## Question

Two ground-state $^{174}\mathrm{Yb}$ atoms collide in the $s$ wave while a laser near 556 nm couples them to one bound level of an electronically excited molecular potential. The level decays at the natural rate $\gamma$ into products that count as lost. Derive, by two different methods,

(a) the loss probability
$$P=\frac{\gamma\Gamma}{D^2+(\gamma+\Gamma)^2/4},\qquad \Gamma=2k\,l_{\rm opt}\gamma ,$$
and the condition under which $P=1$;

(b) the threshold changes
$$\delta a=\frac{l_{\rm opt}\gamma D}{D^2+\gamma^2/4},\qquad \beta=\frac{l_{\rm opt}\gamma^2/2}{D^2+\gamma^2/4}.$$

(c) Evaluate the results for a model level. State what each derivation assumes.

## Conventions used in both solutions

All widths and detunings are angular frequencies. The reduced mass is $\mu$, the collision energy is $E=\hbar\omega=\hbar^2k^2/2\mu$, and $\hbar\omega_b$ is the energy of the excited level above two resting ground-state atoms. In the frame rotating at the laser frequency $\omega_L$, the level lies at $\hbar\omega_c=\hbar(\omega_b-\omega_L)$.

The ground-state potential is $U_g(r)$. Its regular radial solution is $f(r)$, with $f(0)=0$ and $f\to\sin(kr+\delta_0)$. The normalised bound function is $\phi(r)$, and the laser coupling is a real function $W(r)$. Define
$$w_k=\int_0^\infty \phi W f\,dr,\qquad \Gamma=\frac{4\mu w_k^2}{\hbar^3k},\qquad l_{\rm opt}=\frac{\Gamma}{2k\gamma}.$$

For $k\to0$, $f\to k f_0$ with $f_0\to r-a_{\rm bg}$ at large $r$. Hence $w_k\to k w$ with $w=\int\phi Wf_0\,dr$, and
$$l_{\rm opt}\to\frac{2\mu w^2}{\hbar^3\gamma},$$
which is independent of $k$. Since $W$ is proportional to the field amplitude, $l_{\rm opt}$ is proportional to the laser intensity.

The complex scattering length is $a=a_{\rm bg}+\delta a-i\beta$, defined by $\tan\delta/k\to-a$ for the full phase shift $\delta$. Loss corresponds to $\beta>0$.

## Solution 1: stationary coupled equations

**Step 1. Equations.** Let $u(r)$ be the open-channel function and $c$ the amplitude of the bound level. Decay of the level enters as the imaginary energy $-i\hbar\gamma/2$:
$$\left[\frac{d^2}{dr^2}+k^2-\frac{2\mu U_g}{\hbar^2}\right]u=\frac{2\mu}{\hbar^2}W\phi\,c,$$
$$\left(E-\hbar\omega_c+\frac{i\hbar\gamma}{2}\right)c=\int_0^\infty\phi Wu\,dr .$$

**Step 2. Open channel.** Let $g$ be the second solution for $U_g$, with $g\to\cos(kr+\delta_0)$. The Wronskian is $fg'-f'g=-k$. A Green function with unit jump in slope is therefore $-f(r_<)g(r_>)/k$, where $r_<$ and $r_>$ are the smaller and larger of $r,r'$. Thus
$$u(r)=f(r)-\frac{2\mu c}{\hbar^2k}\int_0^\infty f(r_<)g(r_>)W(r')\phi(r')\,dr' .$$
At large $r$ this becomes
$$u\to\sin(kr+\delta_0)+\tan\eta\,\cos(kr+\delta_0),\qquad \tan\eta=-\frac{2\mu w_k c}{\hbar^2k}.$$

**Step 3. Bound amplitude.** Insert $u$ into the second equation. The double integral is a real energy shift,
$$\hbar\Delta=-\frac{2\mu}{\hbar^2k}\int_0^\infty\!\!\int_0^\infty\phi(r)W(r)f(r_<)g(r_>)W(r')\phi(r')\,dr\,dr' .$$
With the light-shifted detuning
$$D=\omega+\omega_L-\omega_b-\Delta ,$$
the amplitude and the added phase are
$$c=\frac{w_k}{\hbar(D+i\gamma/2)},\qquad \tan\eta=-\frac{\Gamma/2}{D+i\gamma/2}.$$
Positive $D$ means that the laser is tuned above the shifted resonance.

**Step 4. Loss.** The full phase shift is $\delta_0+\eta$, so
$$S=e^{2i\delta_0}\,\frac{1+i\tan\eta}{1-i\tan\eta}
=e^{2i\delta_0}\,\frac{D+i(\gamma-\Gamma)/2}{D+i(\gamma+\Gamma)/2}.$$
Since $(\gamma+\Gamma)^2-(\gamma-\Gamma)^2=4\gamma\Gamma$,
$$P=1-|S|^2=\frac{\gamma\Gamma}{D^2+(\gamma+\Gamma)^2/4}.$$

The probability balance gives the same value. The incoming flux carried by $u$ is $(\hbar k/\mu)|1-i\tan\eta|^2/4$, the decay rate is $\gamma|c|^2$, and their ratio is $P$.

**Step 5. Saturation.** On resonance,
$$P(D=0)=\frac{4\gamma\Gamma}{(\gamma+\Gamma)^2}=1-\left(\frac{\gamma-\Gamma}{\gamma+\Gamma}\right)^2 .$$
The unitarity bound $P=1$ is reached at $D=0$ and $\Gamma=\gamma$, that is, at $2kl_{\rm opt}=1$. A larger $\Gamma$ lowers the resonant loss again.

Each curve rises to $P=1$ and then falls, with its maximum at a smaller optical length when the collision energy is higher. The curves give the loss probability of two $^{174}\mathrm{Yb}$ atoms against $l_{\rm opt}$, with $D=0$ and the collision energy held fixed along each curve.

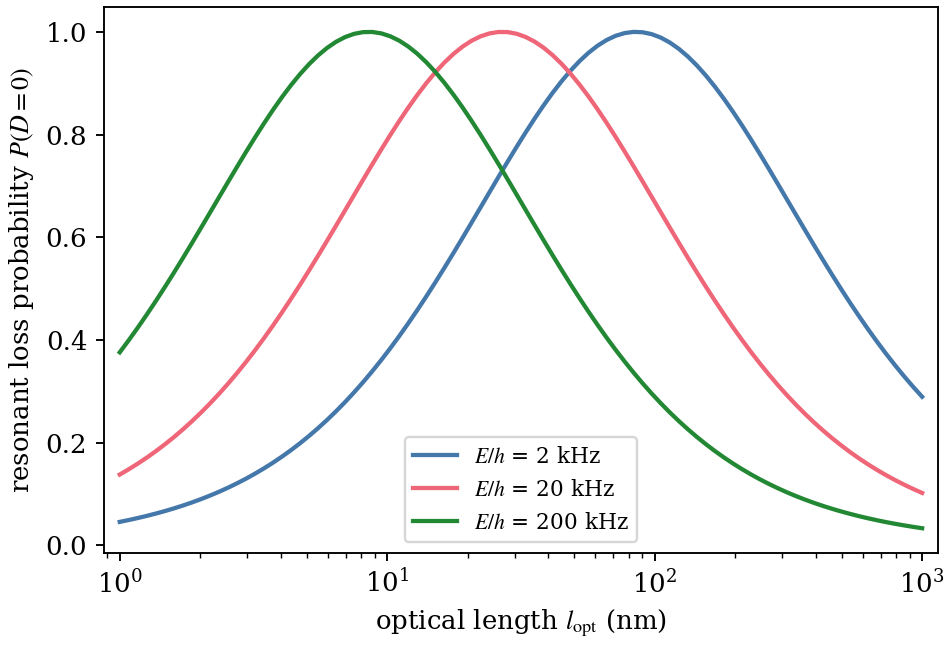

**Step 6. Threshold.** As $k\to0$, $\delta_0\to-ka_{\rm bg}$ and $\tan\eta\to0$ in proportion to $k$, so the two contributions to $\tan\delta/k$ add. Therefore
$$\delta a-i\beta=-\lim_{k\to0}\frac{\tan\eta}{k}=\frac{l_{\rm opt}\gamma}{D+i\gamma/2}
=\frac{l_{\rm opt}\gamma\,(D-i\gamma/2)}{D^2+\gamma^2/4}.$$
The real and imaginary parts are the two formulas of part (b), with $D$ taken at $E=0$.

## Solution 2: a wave packet in time

**Step 1. Amplitudes.** Expand the open channel in the standing waves of $U_g$, normalised in frequency. From $\int_0^\infty\sin kr\,\sin k'r\,dr=(\pi/2)\,\delta(k-k')$ for positive $k,k'$, and $d\omega/dk=\hbar k/\mu$, these waves are $\sqrt{2\mu/(\pi\hbar k)}\,f$. Their coupling to the bound level is
$$\kappa_\omega=\frac1\hbar\sqrt{\frac{2\mu}{\pi\hbar k}}\;w_k,\qquad\text{so}\qquad 2\pi\kappa_\omega^2=\frac{4\mu w_k^2}{\hbar^3k}=\Gamma .$$
The amplitudes $c_\omega(t)$ of the waves and $b(t)$ of the excited level obey
$$i\dot c_\omega=\omega c_\omega+\kappa_\omega b,$$
$$i\dot b=\left(\omega_c-\frac{i\gamma}{2}\right)b+\int_0^\infty\kappa_{\omega'}c_{\omega'}\,d\omega'+\sum_v\kappa_vc_v .$$
The sum covers bound states $v$ of $U_g$, with frequencies $\omega_v<0$. They obey the same kind of equation as $c_\omega$ and are empty at first.

**Step 2. Incoming and outgoing packets.** Let the incoming packet have amplitudes $A(\omega)$. Integration of the first equation gives
$$c_\omega(t)=e^{-i\omega t}\left[A(\omega)-i\kappa_\omega\int_{-\infty}^{t}b(t')e^{i\omega t'}dt'\right].$$
With $\tilde b(\omega)=\int_{-\infty}^{\infty} b(t)e^{i\omega t}dt$, the amplitudes after the collision are
$$A_{\rm out}(\omega)=A(\omega)-i\kappa_\omega\tilde b(\omega).$$

**Step 3. Response of the level.** Insert $c_\omega$ and $c_v$ into the equation for $b$ and take its Fourier transform. The incoming packet contributes $2\pi\kappa_\omega A(\omega)$. The memory term multiplies $\tilde b$ by
$$\int_0^\infty\frac{\kappa_{\omega'}^2\,d\omega'}{\omega-\omega'+i0}+\sum_v\frac{\kappa_v^2}{\omega-\omega_v}
=\Delta-i\pi\kappa_\omega^2=\Delta-\frac{i\Gamma}{2}.$$
Here $\Delta$ is the principal-value integral plus the sum. It equals the shift of Solution 1: the principal value is the mean of the outgoing and incoming Green functions, and that mean replaces $e^{\pm i(kr+\delta_0)}$ by $\cos(kr+\delta_0)$. Hence, with the same $D$,
$$\tilde b(\omega)=\frac{2\pi\kappa_\omega A(\omega)}{D+i(\gamma+\Gamma)/2}.$$

**Step 4. Loss from the decaying population.** The lost probability is $\gamma\int|b|^2dt$. Parseval's theorem gives
$$\gamma\int_{-\infty}^{\infty}|b|^2dt=\frac{\gamma}{2\pi}\int_0^\infty|\tilde b|^2d\omega
=\int_0^\infty|A(\omega)|^2\,\frac{\gamma\Gamma}{D^2+(\gamma+\Gamma)^2/4}\,d\omega .$$
The factor multiplying $|A|^2$ is the loss probability at frequency $\omega$, which is $P$. For $D=0$ its numerator and denominator are equal when $(\gamma-\Gamma)^2=0$, so $P=1$ at $\Gamma=\gamma$.

**Step 5. Threshold from the transmitted amplitude.** Step 2 gives
$$s\equiv\frac{A_{\rm out}}{A}=1-\frac{i\Gamma}{D+i(\gamma+\Gamma)/2}.$$
This factor multiplies the background $e^{2i\delta_0}$. By the definition of $a$, to first order in $k$,
$$s=1-2ik\,\delta a-2k\beta .$$
With $\Gamma=2kl_{\rm opt}\gamma$ and fixed $\gamma$ and $D$, the phase of $s$ gives
$$\delta a=-\lim_{k\to0}\frac{\operatorname{Im}s}{2k}=\frac{l_{\rm opt}\gamma D}{D^2+\gamma^2/4},$$
and the loss, $P=1-|s|^2\to4k\beta$, gives
$$\beta=\lim_{k\to0}\frac{P}{4k}=\frac{l_{\rm opt}\gamma^2/2}{D^2+\gamma^2/4}.$$

## Part (c): numbers for a model level

Take an atomic mass of 174 amu and a collision energy $E/h=$ 20 kHz. The model level has an assumed width $\gamma/2\pi=$ 0.4 MHz and an assumed optical length $l_{\rm opt}=$ 10 nm, taken as independent of $k$. The results belong to this model.

- The wave number is $k=$ 18.6 µm$^{-1}$.
- The width ratio is $\Gamma/\gamma=2kl_{\rm opt}=$ 0.371, so the resonant loss probability is $P=$ 0.790.
- At this energy, unitarity requires $l_{\rm opt}=1/2k=$ 26.9 nm.

The threshold values, with $D$ taken at $E=0$, are:

| $D$ | $\delta a$ (nm) | $\beta$ (nm) |
|---|---:|---:|
| $-5\gamma$ | −1.98 | 0.198 |
| $0$ | 0 | 20 |
| $+\gamma/2$ | 10 | 10 |
| $+5\gamma$ | 1.98 | 0.198 |

The largest $|\delta a|$ is $l_{\rm opt}$, reached at $|D|=\gamma/2$, where $\beta=l_{\rm opt}$ as well. For $D\ne0$, $\beta/|\delta a|=\gamma/2|D|$. At fixed $l_{\rm opt}$, detuning beyond $\gamma/2$ therefore reduces both quantities, but reduces $\beta$ by the larger factor.

## What each route assumes

**Both routes.** The laser has constant intensity and couples one partial wave to one isolated bound level. The rotating-wave approximation holds, and photon recoil is left out. The level decays exponentially at the rate $\gamma$, and none of its products return to the entrance channel. The potential $U_g$ falls off fast enough for $a_{\rm bg}$ to exist and be finite, and the coupling integrals converge. The threshold limit keeps $\gamma$, $l_{\rm opt}$ and a finite $D$ fixed while $k\to0$.

**Solution 1.** The collision is a stationary state of one energy. The ground-state potential is local, so that $f$, $g$ and their Wronskian supply the Green function. Decay is represented by a complex level energy, and the scattering length follows from the standing-wave ratio $\tan\eta$.

**Solution 2.** The collision is a normalisable packet that starts with the excited level empty and leaves it empty at late times. The standing waves and bound states of $U_g$ form a complete set. The loss follows from the time-integrated population, and the scattering length follows from the outgoing amplitude. The coupling $\kappa_\omega$ may vary with frequency; its variation is contained in $\Gamma$ and $\Delta$.